## Recombination through traps with degenerate bands

Let traps of density $N_t$ exchange electrons with a conduction band and a valence band. Energies are electron energies, $k$ is Boltzmann's constant, and the lattice has temperature $T$. The carriers in each band follow a Fermi function, with quasi-Fermi level $F_n$ for the conduction band and $F_p$ for the valence band. A fraction $f$ of the traps holds an electron. The effective level $E_t$ includes the trap's degeneracy factor, so that in equilibrium $f=1/(1+e^{(E_t-E_F)/kT})$.

For parabolic bands with effective densities of states $N_c$ and $N_v$,

$$n=N_cF_{1/2}(\eta_n),\quad p=N_vF_{1/2}(\eta_p),\quad \eta_n=\frac{F_n-E_c}{kT},\quad \eta_p=\frac{E_v-F_p}{kT}.$$

Here $F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty \frac{\sqrt x\,dx}{1+e^{x-\eta}}$. Define also

$$\gamma_n=\frac{F_{1/2}(\eta_n)}{e^{\eta_n}},\quad \gamma_p=\frac{F_{1/2}(\eta_p)}{e^{\eta_p}},\quad n_i^2=N_cN_ve^{-E_g/kT},\quad \Delta=F_n-F_p.$$

Since $\eta_n+\eta_p=(\Delta-E_g)/kT$, the product of the densities is

$$np=\gamma_n\gamma_p\,n_i^2\,e^{\Delta/kT}. \tag{1}$$

Let $c_n$ and $c_p$ be the mean capture coefficients. Write the electron emission rate as $N_tc_nn_1f$ and the hole emission rate as $N_tc_pp_1(1-f)$, which defines $n_1$ and $p_1$. In steady state both bands lose carriers at the same net rate:

$$U=N_tc_n[n(1-f)-n_1f]=N_tc_p[pf-p_1(1-f)]. \tag{2}$$

Solving for $f$ gives

$$f=\frac{c_nn+c_pp_1}{c_n(n+n_1)+c_p(p+p_1)}.$$

With $\tau_{n0}=1/(N_tc_n)$ and $\tau_{p0}=1/(N_tc_p)$, insertion into (2) yields

$$U=\frac{np-n_1p_1}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}. \tag{3}$$

### The emitter model

Consider an n⁺ silicon emitter with electron density $n=$ 10²⁰ $\mathrm{cm^{-3}}$ at 300 K. The gap is the compiled value 1.12 eV (Wing 2021), taken as unchanged by the doping. The model has assumed densities of states $N_c=$ 3 × 10¹⁹ $\mathrm{cm^{-3}}$ and $N_v=$ 2 × 10¹⁹ $\mathrm{cm^{-3}}$, assumed lifetimes $\tau_{p0}=$ 10 ns and $\tau_{n0}=$ 10 ns, and a trap assumed at midgap. The density $n$ is held fixed while $\Delta$ varies.

Solving $F_{1/2}(\eta_n)=n/N_c$ gives $\eta_n=$ 2.33 and $\gamma_n=$ 0.324. For the holes, $\eta_p<0$ and the alternating series $F_{1/2}(\eta_p)=e^{\eta_p}-e^{2\eta_p}/2^{3/2}+\dots$ bounds $1-\gamma_p$ by $e^{\eta_p}/2^{3/2}$. At the largest splitting used below, 100 meV, this bound is 2.5 × 10⁻¹⁹. The calculation therefore sets $\gamma_p=1$.

### A wrong attempt

**This attempt is wrong.** It seeks $U$ at $\Delta=$ 20 meV. It uses Fermi-Dirac statistics for $n$ and $p$, and takes the emission densities as

$$n_1=N_ce^{(E_t-E_c)/kT},\qquad p_1=N_ve^{(E_v-E_t)/kT}. \tag{4}$$

Their product is $n_i^2$, so (3) becomes

$$U_{\text{wrong}}=\frac{np-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}. \tag{5}$$

With $np$ from (1), the attempt obtains $U_{\text{wrong}}=$ −2.74 × 10⁷ $\mathrm{cm^{-3}\,s^{-1}}$. The negative sign would mean net generation.

### The symptom

Set $\Delta=0$. Both bands then share one Fermi level, and detailed balance requires $U=0$. Equation (1) gives $np=\gamma_nn_i^2$, so the numerator of (5) is

$$np-n_i^2=-(1-\gamma_n)n_i^2.$$

This is negative. Indeed, $1/(1+e^{x-\eta})<e^{\eta-x}$ under the integral gives $F_{1/2}(\eta)<e^\eta$, hence $\gamma_n<1$. In the emitter model, (5) predicts −6.21 × 10⁷ $\mathrm{cm^{-3}\,s^{-1}}$ at equilibrium.

The zero of (5) has moved to $\Delta=kT\ln(1/\gamma_n)=$ 29.2 meV. The chosen splitting lies below it, which explains the negative answer.

### The faulty line

The fault is in (4). Emission needs an empty band state, and the expression for $n_1$ in (4) leaves out the occupation of the conduction band. Equation (3) is sound, since it follows from the definitions of $n_1$ and $p_1$ and from steady state.

### The mended derivation

Let $g_c(E)$ be the density of conduction-band states and $f_c(E)$ their occupation. Let $c(E)$ and $e(E)$ be the capture and emission coefficients for a state at energy $E$. They are taken to depend on the energies and the lattice temperature, and not on the occupations. Detailed balance in equilibrium requires $c(1-f)f_c=ef(1-f_c)$, so

$$\frac{e(E)}{c(E)}=\frac{1-f}{f}\,\frac{f_c}{1-f_c}=e^{(E_t-E)/kT}.$$

Away from equilibrium this ratio remains, while $1-f_c=f_c\,e^{(E-F_n)/kT}$. The energy $E$ cancels from the product of the two exponentials:

$$\int e\,g_c(1-f_c)\,dE=e^{(E_t-F_n)/kT}\int c\,g_cf_c\,dE.$$

The integral on the right is $c_nn$, where

$$c_n=\frac{\int c\,g_cf_c\,dE}{\int g_cf_c\,dE}$$

is the average of $c(E)$ over the occupied states. The left side is $c_nn_1$ by definition. The same argument for the valence band, with empty and filled states exchanged, gives $p_1$:

$$\begin{aligned}
n_1&=n\,e^{(E_t-F_n)/kT}=\gamma_nN_ce^{(E_t-E_c)/kT},\\
p_1&=p\,e^{(F_p-E_t)/kT}=\gamma_pN_ve^{(E_v-E_t)/kT}.
\end{aligned} \tag{6}$$

Their product is

$$n_1p_1=np\,e^{-\Delta/kT}=\gamma_n\gamma_p\,n_i^2.$$

Equation (3) now becomes

$$\boxed{U=\frac{np\left[1-e^{-(F_n-F_p)/kT}\right]}{\tau_{p0}\,n\left[1+e^{(E_t-F_n)/kT}\right]+\tau_{n0}\,p\left[1+e^{(F_p-E_t)/kT}\right]}} \tag{7}$$

The denominator is positive, so $U$ has the sign of $F_n-F_p$ and vanishes when the two levels coincide. The lifetimes contain the averaged capture coefficients and can therefore vary with the quasi-Fermi levels. In the emitter model they stay fixed: $n$ fixes $\eta_n$ and hence $c_n$, while the Boltzmann form of the hole distribution cancels $F_p$ from $c_p$.

### The size of the error

At $\Delta=$ 20 meV, (7) gives $U=$ 3.47 × 10⁷ $\mathrm{cm^{-3}\,s^{-1}}$, which is net recombination. The attempt has the wrong sign.

Replacing the emission densities (4) by (6) turns the rate (5) into (7), and both rates are plotted against $\Delta$ for the emitter model, with $n=$ 10²⁰ $\mathrm{cm^{-3}}$, $T=$ 300 K, a midgap trap and $\tau_{p0}=\tau_{n0}=$ 10 ns held fixed. The correct rate starts at zero and is positive for every $\Delta>0$, whereas the wrong rate stays negative up to $\Delta=$ 29.2 meV. The vertical gap between the curves stays practically constant.

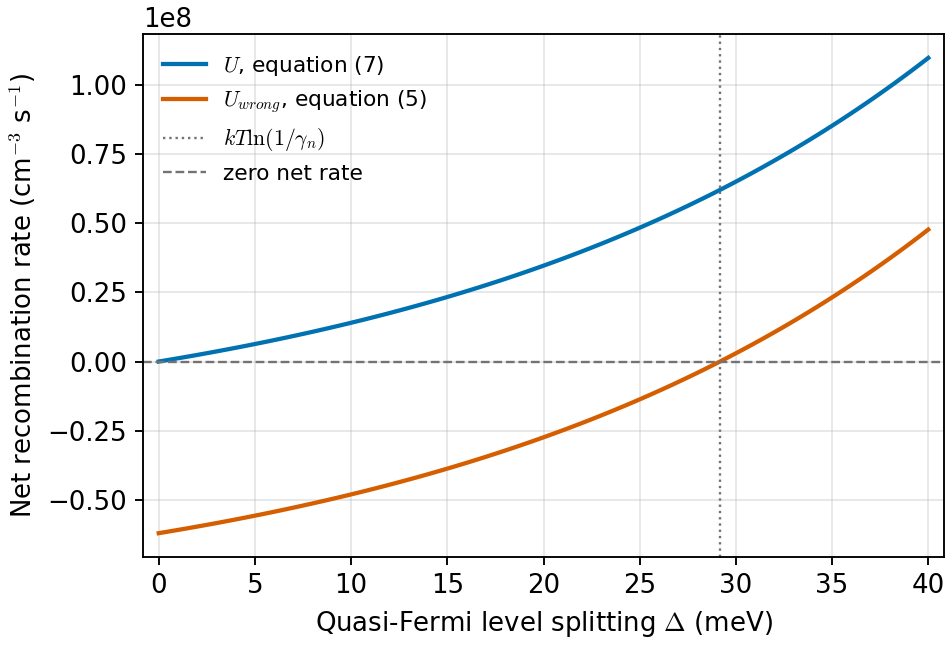

With $\gamma_p=1$, the correct numerator is $\gamma_nn_i^2(e^{\Delta/kT}-1)$. The wrong numerator is lower by $(1-\gamma_n)n_i^2$ at every splitting. If $\delta$ is the fraction by which the wrong denominator exceeds the correct one, then for $\Delta\ne0$

$$\frac{U_{\text{wrong}}}{U}=\frac{1}{1+\delta}\left[1-\frac{1-\gamma_n}{\gamma_n(e^{\Delta/kT}-1)}\right]. \tag{8}$$

At 20 meV, $\delta=$ 7.9 × 10⁻¹¹, so the error comes almost entirely from the numerator. The rates in the emitter model are:

| $\Delta$ (meV) | $U_{\text{wrong}}$ ($\mathrm{cm^{-3}\,s^{-1}}$) | $U$ ($\mathrm{cm^{-3}\,s^{-1}}$) | Relative error (%) |
|---:|---:|---:|---:|
| 0 | −6.21 × 10⁷ | 0 | undefined |
| 20 | −2.74 × 10⁷ | 3.47 × 10⁷ | −179 |
| 100 | 1.33 × 10⁹ | 1.39 × 10⁹ | −4.46 |

The relative error shrinks between the last two rows because the correct numerator grows with $e^{\Delta/kT}-1$, while the missing amount $(1-\gamma_n)n_i^2$ stays fixed.